\section*{The Swihart wave without the assumption of a local supercurrent}

\subsection*{Problem}

Two superconducting films of width $w$ and thicknesses $d_1$ and $d_2$ are separated by a dielectric of thickness $s$ and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The line runs along $x$. Film 1 carries the current $I(x,t)$, film 2 carries $-I$, and $V(x,t)$ is the voltage of film 1 relative to film 2. SI units are used, and $c$ is the speed of light in vacuum. The Swihart velocity rests on four premises.

\begin{itemize}
\item[P1] The plates are wide: the fields do not vary across the width, and the magnetic field vanishes behind the outer face of each film.
\item[P2] The wavelength is long compared with $s$, $d_1$, $d_2$ and the material lengths of the films. Each cross-section is treated as quasi-static, with the charge on the faces next to the dielectric.
\item[P3] The response is linear and the frequency lies well below the gap, so that the supercurrent follows its static law and there is no normal current. The dielectric is lossless with constant $\varepsilon_r$, and all media have the permeability $\mu_0$.
\item[P4] The supercurrent is local: $\mu_0\mathbf J=-\mathbf A/\lambda^2$ at each point of a film, with $\mathbf A$ in the London gauge and $\lambda$ the penetration depth of that film.
\end{itemize}

Keep P1 to P3 and examine P4.

\begin{itemize}
\item[(a)] Derive the Swihart velocity and identify the step that uses P4.
\item[(b)] Replace P4 by Pippard's relation with range $\xi$ and diffuse faces, and reduce it to one dimension.
\item[(c)] Find the sign of the change in velocity for arbitrary $\xi$.
\item[(d)] Derive the correction of first order in $\xi$.
\item[(e)] Derive the term of second order, and the leading correction for specular faces.
\item[(f)] Evaluate the corrections for a model of a Nb--SiO$_2$--Nb microstrip.
\end{itemize}

\subsection*{Solution}

\subsubsection*{(a) Where locality enters}

Consider film 1 and drop its index. Let $z$ be the depth into the film, with $z=0$ at the dielectric and $z=d$ at the outer face; a prime on a function denotes $d/dz$. The current density $J$ and the vector potential $A$ point along $x$, and Amp\`ere's law reads $-A''=\mu_0J$. By P1, $A'(d)=0$. Integration over the thickness, with $\int_0^dJ\,dz=I/w$, then gives $A'(0)=\mu_0I/w$. Define a profile $a(z)$, which has the dimension of a length, by
\begin{equation}
A=-\frac{\mu_0I}{w}\,a(z),\qquad a''=\frac{wJ}{I},\qquad a'(0)=-1,\qquad a'(d)=0 .
\label{eq:profile}
\end{equation}
By P3 the profile depends neither on the amplitude nor on the frequency. The tangential electric field at the dielectric face is
\begin{equation}
E_x=-\frac{\partial A}{\partial t}\bigg|_{z=0}=\frac{\mu_0\Lambda}{w}\,\frac{\partial I}{\partial t},\qquad \Lambda\equiv a(0).
\end{equation}
The length $\Lambda$ will be called the inductive depth of the film. The same relations hold for film 2 with $I$ replaced by $-I$.

Apply Faraday's law to a rectangle that spans the dielectric and has a short side along each face. It encloses the flux $\mu_0sI/w$ per unit length, and the two faces contribute their fields $E_x$. Together with charge conservation this gives
\begin{equation}
-\frac{\partial V}{\partial x}=L\frac{\partial I}{\partial t},\qquad
-\frac{\partial I}{\partial x}=C\frac{\partial V}{\partial t},
\end{equation}
where the inductance and capacitance per unit length are
\begin{equation}
L=\frac{\mu_0S}{w},\qquad C=\frac{\varepsilon w}{s},\qquad S=s+\Lambda_1+\Lambda_2 .
\end{equation}
The velocity and the characteristic impedance follow:
\begin{equation}
v=\frac1{\sqrt{LC}}=\frac{c}{\sqrt{\varepsilon_r}}\sqrt{\frac sS},\qquad
Z_0=\sqrt{\frac LC}=\frac1w\sqrt{\frac{\mu_0sS}{\varepsilon}} .
\label{eq:line}
\end{equation}
Neither contains the frequency, so the wave is dispersionless. If small surface resistances $R_{s1}$ and $R_{s2}$ are added as a perturbation, a wave $e^{i(kx-\omega t)}$ has $k^2=\omega^2LC+i\omega C(R_{s1}+R_{s2})/w$, and to first order its amplitude decays at the rate $\mathrm{Im}\,k=(R_{s1}+R_{s2})/(2wZ_0)$. The rest of the solution keeps P3, with both resistances zero.

Equation~\eqref{eq:line} has been reached without P4. Locality enters when $\Lambda$ is computed: it turns \eqref{eq:profile} into $\lambda^2a''=a$. With the abbreviations
\begin{equation}
\gamma=\coth\frac d\lambda,\qquad \eta=\frac1{\sinh(d/\lambda)},\qquad \gamma^2-\eta^2=1,
\end{equation}
the solution that meets both boundary conditions is
\begin{equation}
a_0(z)=\lambda\eta\cosh\frac{d-z}{\lambda},\qquad a_0(0)=\lambda\gamma,\qquad a_0(d)=\lambda\eta .
\label{eq:london}
\end{equation}
The local inductive depth is therefore $\Lambda^{(0)}=\lambda\coth(d/\lambda)$, and \eqref{eq:line} becomes the Swihart result
\begin{equation}
v_0=\frac{c}{\sqrt{\varepsilon_r}}\sqrt{\frac{s}{S_0}},\qquad
S_0=s+\lambda_1\coth\frac{d_1}{\lambda_1}+\lambda_2\coth\frac{d_2}{\lambda_2}.
\label{eq:swihart}
\end{equation}
Dropping P4 changes $\Lambda_1$ and $\Lambda_2$. It leaves $C$, the form of \eqref{eq:line} and the absence of dispersion as they are.

\subsubsection*{(b) Pippard's relation in a film}

Pippard's relation replaces the local law by an average over a range $\xi$:
\begin{equation}
\mu_0\mathbf J(\mathbf r)=-\frac{3}{4\pi\xi\lambda^2}\int
\frac{\mathbf R\,[\mathbf R\cdot\mathbf A(\mathbf r_1)]}{R^4}\,e^{-R/\xi}\,d^3r_1,
\qquad \mathbf R=\mathbf r-\mathbf r_1 .
\label{eq:pippard}
\end{equation}
The prefactor is chosen so that a uniform $\mathbf A$ in the unbounded material gives $\mu_0\mathbf J=-\mathbf A/\lambda^2$. This convention defines $\lambda$, which is held fixed when $\xi$ is varied. Diffuse faces are represented by restricting the integral to the interior of the film.

Since $A$ depends on depth alone, integrate first over a plane at the distance $|u|=|z-z_1|$. The area element is $2\pi R\,dR$, and the average of $R_x^2$ over the azimuth is $(R^2-u^2)/2$. Hence $\mu_0J(z)=-\lambda^{-2}\int_0^d g(z-z_1)A(z_1)\,dz_1$ with
\begin{equation}
g(u)=\frac{3}{4\xi}\int_{|u|}^\infty\left(\frac1R-\frac{u^2}{R^3}\right)e^{-R/\xi}\,dR .
\end{equation}
The substitution $R=|u|/\nu$ writes $g$ as a weighted mean of normalised exponentials:
\begin{equation}
g(u)=\left\langle\frac{e^{-|u|/\nu\xi}}{2\nu\xi}\right\rangle,\qquad
\langle f\rangle\equiv\frac32\int_0^1(1-\nu^2)f(\nu)\,d\nu .
\label{eq:kernel}
\end{equation}
The weight has $\langle1\rangle=1$, $\langle\nu\rangle=3/8$ and $\langle\nu^2\rangle=1/5$. The kernel is thus even and positive, with
\begin{equation}
\int_{-\infty}^\infty g\,du=1,\qquad \int_{-\infty}^\infty u^2g\,du=2\xi^2\langle\nu^2\rangle=\frac{2\xi^2}{5}.
\label{eq:moments}
\end{equation}

At a distance $z$ from a face, the part of the kernel that lies beyond that face is
\begin{equation}
T(z)=\int_z^\infty g\,du=\frac12\left\langle e^{-z/\nu\xi}\right\rangle\le\frac12e^{-z/\xi}.
\end{equation}
Its first two moments are
\begin{equation}
\beta\equiv\int_0^\infty T\,dz=\frac{\xi\langle\nu\rangle}{2}=\frac{3\xi}{16},\qquad
\int_0^\infty zT\,dz=\frac{\xi^2\langle\nu^2\rangle}{2}=\frac{\xi^2}{10}.
\label{eq:beta}
\end{equation}
The total weight missing at the depth $z$ is
\begin{equation}
m(z)=1-\int_0^dg(z-z_1)\,dz_1=T(z)+T(d-z),
\end{equation}
which is concentrated in two layers with a thickness of order $\xi$. The profile now obeys
\begin{equation}
\lambda^2a''=Ga,\qquad (Ga)(z)\equiv\int_0^dg(z-z_1)\,a(z_1)\,dz_1,
\label{eq:nonlocal}
\end{equation}
with the boundary conditions of \eqref{eq:profile}.

\subsubsection*{(c) The sign of the change}

Multiply \eqref{eq:nonlocal} by $a_0$, multiply $\lambda^2a_0''=a_0$ by $a$, subtract and integrate over the film. The boundary conditions give
\begin{equation}
\int_0^d(a_0a''-aa_0'')\,dz=\big[a_0a'-aa_0'\big]_0^d=\Lambda^{(0)}-\Lambda .
\end{equation}
It follows, without any expansion in $\xi$, that
\begin{equation}
\Lambda-\Lambda^{(0)}=\frac{D(a_0,a)}{\lambda^2},\qquad
D(f,h)\equiv\int_0^df\,(h-Gh)\,dz .
\label{eq:recip}
\end{equation}
Because $g$ is even, $D$ is symmetric and can be split into a surface part and a gradient part:
\begin{equation}
\begin{split}
D(f,h)={}&\int_0^dm\,f\,h\,dz\\
&+\frac12\int_0^d\!\!\int_0^dg(z-z_1)\,[f(z)-f(z_1)]\,[h(z)-h(z_1)]\,dz\,dz_1 .
\end{split}
\label{eq:split}
\end{equation}
To verify this, multiply out the brackets: the double integral with its factor $1/2$ equals $\int(1-m)fh\,dz-\int f\,Gh\,dz$.

Write $a=a_0+b$. The difference $b$ satisfies
\begin{equation}
\lambda^2b''-Gb=-(a_0-Ga_0),\qquad b'(0)=b'(d)=0,
\label{eq:b}
\end{equation}
and \eqref{eq:recip} becomes
\begin{equation}
\lambda^2\big(\Lambda-\Lambda^{(0)}\big)=D(a_0,a_0)+D(a_0,b).
\label{eq:two}
\end{equation}
The first term is positive by \eqref{eq:split}, since $m$ and $g$ are positive. For the second, multiply \eqref{eq:b} by $b$ and integrate by parts:
\begin{equation}
D(a_0,b)=\lambda^2\int_0^db'^2\,dz+\int_0^db\,Gb\,dz .
\end{equation}
The Fourier transform of \eqref{eq:kernel} at the wave number $q$ is $\langle1/(1+q^2\nu^2\xi^2)\rangle$, which is positive. Parseval's theorem, applied to $b$ continued by zero outside the film, shows that the last integral is not negative. Hence $\Lambda>\Lambda^{(0)}$ for every $\xi>0$. By \eqref{eq:line}, nonlocality at fixed $\lambda$ lowers the velocity below the Swihart value and raises the impedance.

\subsubsection*{(d) The first correction}

Now take $\xi\ll\lambda$ and $\xi\ll d$, expand in $\xi$ at fixed $d$ and $\lambda$, and drop terms of order $e^{-d/\xi}$. Three contributions to \eqref{eq:two} have to be ordered.

\emph{Surface part of $D(a_0,a_0)$.} The function $a_0$ varies on the scale $\lambda$, so at leading order it takes its face value within each layer. By \eqref{eq:beta} the contribution is $\beta[a_0(0)^2+a_0(d)^2]=\beta\lambda^2(\gamma^2+\eta^2)$, which is of first order in $\xi$.

\emph{Gradient part of $D(a_0,a_0)$.} From \eqref{eq:london}, $|a_0'|\le1$, so that $|a_0(z)-a_0(z_1)|\le|z-z_1|$. By \eqref{eq:moments} this part is at most $\xi^2d/5$ and does not contribute at first order.

\emph{The term $D(a_0,b)$.} The source in \eqref{eq:b} is
\begin{equation}
a_0-Ga_0=m\,a_0+\int_0^dg(z-z_1)\,[a_0(z)-a_0(z_1)]\,dz_1 .
\end{equation}
The integral on the right is of order $\xi$ within the layers. Elsewhere it is of order $\xi^2$, because the first moment of $g$ vanishes, so its total weight is of order $\xi^2$. At leading order the source therefore consists of two sheets, of weights $\beta a_0(0)$ and $\beta a_0(d)$, and $Gb$ may be replaced by $b$. Integration across the sheets gives $\lambda^2b'=-\beta a_0(0)$ just inside the inner face and $\lambda^2b'=+\beta a_0(d)$ just inside the outer face. Between them $\lambda^2b''=b$, with the solution
\begin{equation}
b(z)=\frac\beta\lambda\big[\gamma\,a_0(z)+\eta\,a_0(d-z)\big],\qquad
b(0)=\beta(\gamma^2+\eta^2),\qquad b(d)=2\beta\gamma\eta .
\label{eq:bsol}
\end{equation}
Thus $b$ is of order $\xi$, and $D(a_0,b)$ is of order $\xi^2$.

The surface part alone survives at first order. With $\gamma^2=1+\eta^2$ it gives
\begin{equation}
\boxed{\;\Lambda^{(1)}=\beta(\gamma^2+\eta^2)=\frac{3\xi}{16}\left[1+\frac{2}{\sinh^2(d/\lambda)}\right]\;}
\label{eq:first}
\end{equation}
This agrees with $b(0)$ in \eqref{eq:bsol}, as the definition $\Lambda=a(0)$ requires. Since $v\propto S^{-1/2}$ and $Z_0\propto S^{1/2}$, the first corrections to the line are
\begin{equation}
\boxed{\;\frac{\delta v}{v_0}=-\frac{\delta Z_0}{Z_0}
=-\frac{3}{32\,S_0}\sum_{j=1}^2\xi_j\left[1+\frac{2}{\sinh^2(d_j/\lambda_j)}\right]\;}
\label{eq:dv}
\end{equation}
Their range of validity is that of the premises used: P1 to P3, the kernel \eqref{eq:pippard}, diffuse faces, and $\xi_j\ll\lambda_j$, $\xi_j\ll d_j$.

For a thick film, $d\gg\lambda$, the correction tends to $3\xi/16$. For a thin film, $\xi\ll d\ll\lambda$, one has $\Lambda^{(0)}\simeq\lambda^2/d$ and $\Lambda^{(1)}/\Lambda^{(0)}\simeq3\xi/(8d)$. For any ratio $d/\lambda$, a Taylor expansion in $\beta$ shows that
\begin{equation}
\Lambda^{(0)}+\Lambda^{(1)}=\beta+\lambda\coth\frac{d-2\beta}{\lambda}+O(\xi^2).
\end{equation}
To first order the film therefore has the inductance of a London film with a current-free layer of thickness $3\xi/16$ at each face. The inner layer adds to the space filled by the full magnetic field, and both layers reduce the thickness that carries the current.

\subsubsection*{(e) The second order, and specular faces}

Three terms of order $\xi^2$ enter \eqref{eq:two}. The first comes from the slope of $a_0^2$ in the inner layer, where $a_0^2=\lambda^2\gamma^2-2\lambda\gamma z+\dots$; the slope at the outer face is zero. With the second integral in \eqref{eq:beta}, this term is $-\lambda\gamma\xi^2/5$.

The second is the gradient part. Put $a_0(z)-a_0(z_1)\simeq(z-z_1)\,a_0'(z)$ and use \eqref{eq:moments}:
\begin{equation}
\frac{\xi^2}{5}\int_0^da_0'^2\,dz
=\frac{\xi^2\eta^2}{5}\int_0^d\sinh^2\frac{d-z}{\lambda}\,dz
=\frac{\xi^2}{10}\big(\lambda\gamma-d\eta^2\big).
\label{eq:grad}
\end{equation}

The third is the surface part of $D(a_0,b)$, which by \eqref{eq:bsol} equals
\begin{equation}
\beta\big[a_0(0)b(0)+a_0(d)b(d)\big]=\beta^2\lambda\gamma(\gamma^2+3\eta^2).
\end{equation}
The gradient part of $D(a_0,b)$ carries a factor $\xi^2$ from the kernel and a factor $\xi$ from $b'$, so it belongs to the third order. Adding the three terms and dividing by $\lambda^2$ gives
\begin{equation}
\Lambda^{(2)}=\frac{\xi^2}{\lambda}\left[\frac{9}{256}\,\gamma(\gamma^2+3\eta^2)
-\frac1{10}\left(\gamma+\frac d\lambda\,\eta^2\right)\right].
\label{eq:second}
\end{equation}

Specular faces are represented by continuing $A$ evenly across each face and integrating \eqref{eq:pippard} over all space. Folding the integral back onto the film replaces $g(z-z_1)$ by its sum over $z_1$ and the mirror images of $z_1$. This kernel is symmetric and its integral over the film is 1, so \eqref{eq:split} holds for it with $m=0$, and the surface parts vanish. The images change the gradient part within the layers, by an amount of order $\xi^3$. The source of $b$ now has a total weight of order $\xi^2$, so $D(a_0,b)$ does not contribute at second order. What remains is \eqref{eq:grad}:
\begin{equation}
\Lambda_{\mathrm{sp}}^{(2)}=\frac{\xi^2}{10\lambda}\left(\gamma-\frac d\lambda\,\eta^2\right).
\label{eq:spec}
\end{equation}
The term linear in $\xi$ is therefore a consequence of the diffuse faces. With specular faces the correction begins at second order.

\subsubsection*{(f) Size of the correction in the model microstrip}

Take a line with the layer sequence of a Nb--SiO$_2$--Nb microstrip in a digital circuit. Its dimensions are $s=150$ nm, $d_1=200$ nm for the strip, $d_2=150$ nm for the ground plane and $w=10\ \mu$m, and its length is $\ell=5$ mm. The material parameters are assumed: $\lambda=90$ nm and $\xi=20$ nm in both films, and $\varepsilon_r=4$. The results below belong to this model, under P1 to P3.

The expansion parameters are $\xi/\lambda=0.222$, $\xi/d_1=0.100$ and $\xi/d_2=0.133$, and the equivalent current-free layer has the thickness $\beta=3.75$ nm. Equations \eqref{eq:london}, \eqref{eq:first}, \eqref{eq:second} and \eqref{eq:spec} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
 & strip & ground plane\\
\hline
$d/\lambda$ & $2.22$ & $1.67$\\
$\gamma$ & $1.024$ & $1.074$\\
$\eta$ & $0.219$ & $0.392$\\
$\Lambda^{(0)}$ (nm) & $92.14$ & $96.66$\\
$\Lambda^{(1)}$, diffuse (nm) & $4.11$ & $4.90$\\
$\Lambda^{(2)}$, diffuse (nm) & $-0.312$ & $-0.320$\\
$\Lambda^{(2)}_{\mathrm{sp}}$, specular (nm) & $0.408$ & $0.364$\\
\hline
\end{tabular}
\end{center}

\emph{Local line.} Equation~\eqref{eq:swihart} gives $S_0=338.8$ nm and $v_0=99.7\ \mu$m/ps, which is $0.665$ times the speed of light in the dielectric. The impedance is $Z_0=4.25\ \Omega$, and the delay of the line is $\ell/v_0=50.1$ ps.

\emph{First correction.} The two films together add $9.01$ nm to $S_0$, the thinner film giving the larger share. By \eqref{eq:dv},
\begin{equation}
\frac{\delta v}{v_0}=-1.33\,\%,\qquad \frac{\delta Z_0}{Z_0}=+1.33\,\% .
\end{equation}
The delay grows by $0.667$ ps. This added delay is the same for all frequencies that satisfy P2 and P3, so a pulse made of such frequencies arrives later with its shape unchanged. The dielectric thickness enters \eqref{eq:dv} through $S_0$ alone. For the same films the relative slowing therefore grows as $s$ is reduced, and it is bounded by the value $2.39\,\%$ that the formula takes at $s=0$.

\emph{Second order.} In each film $\Lambda^{(2)}$ is negative and smaller in magnitude than a tenth of $\Lambda^{(1)}$. Inserting $\Lambda^{(0)}+\Lambda^{(1)}+\Lambda^{(2)}$ into \eqref{eq:line}, without expanding the square root, changes the velocity by $-1.21\,\%$ relative to $v_0$. For specular faces the leading term \eqref{eq:spec} gives $-0.11\,\%$, less than a tenth of the first-order change for diffuse faces.

\emph{Dependence on the definition of the penetration depth.} These figures compare the two theories at the same bulk $\lambda$. Suppose instead that the local formula \eqref{eq:swihart} is used with the inductive depth of a thick film with diffuse faces, which to first order is $\lambda_*=\lambda+\beta$. Expansion gives
\begin{equation}
\lambda_*\coth\frac d{\lambda_*}=\Lambda^{(0)}+\beta\left(\gamma+\frac d\lambda\,\eta^2\right)+O(\xi^2).
\end{equation}
The part of \eqref{eq:first} that this substitution leaves unaccounted for is
\begin{equation}
\Lambda_{\mathrm{res}}=\beta\left(\gamma^2+\eta^2-\gamma-\frac d\lambda\,\eta^2\right),
\end{equation}
which vanishes for $d/\lambda\to\infty$. In the model it is $-0.13$ nm for the strip and $-0.086$ nm for the ground plane, together less than a twentieth of the first-order correction in magnitude. To first order, the velocity of the nonlocal model line thus differs from the Swihart value by $-1.33\,\%$ when that value is computed with $\lambda$, and by $+0.032\,\%$ when it is computed with $\lambda_*$.

How thin can a film be before $\lambda_*$ no longer accounts for the nonlocal correction? The plot shows the change in the inductive depth of one film against its thickness $d$, at $\lambda=90$ nm and $\xi=20$ nm: for diffuse faces $\Lambda^{(1)}$ rises above its thick-film value $\beta$ as the film is thinned, and the local formula with $\lambda_*$ follows it closely at first but falls short as $d$ approaches $\lambda$. The second-order term for diffuse faces and the leading correction for specular faces remain small compared with $\Lambda^{(1)}$ over the whole range shown.

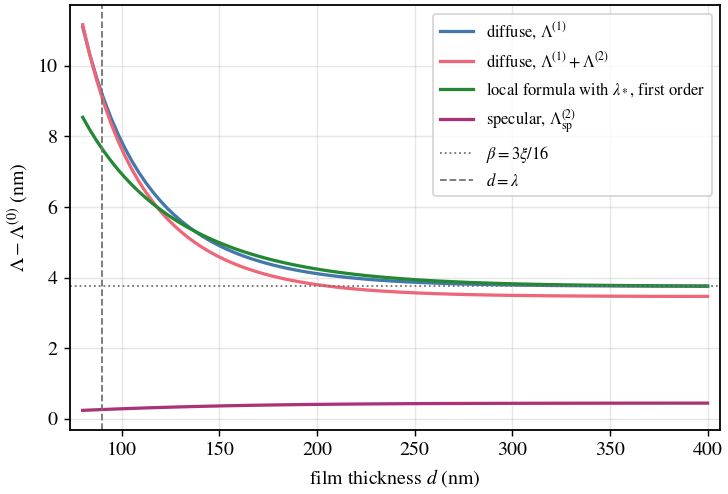

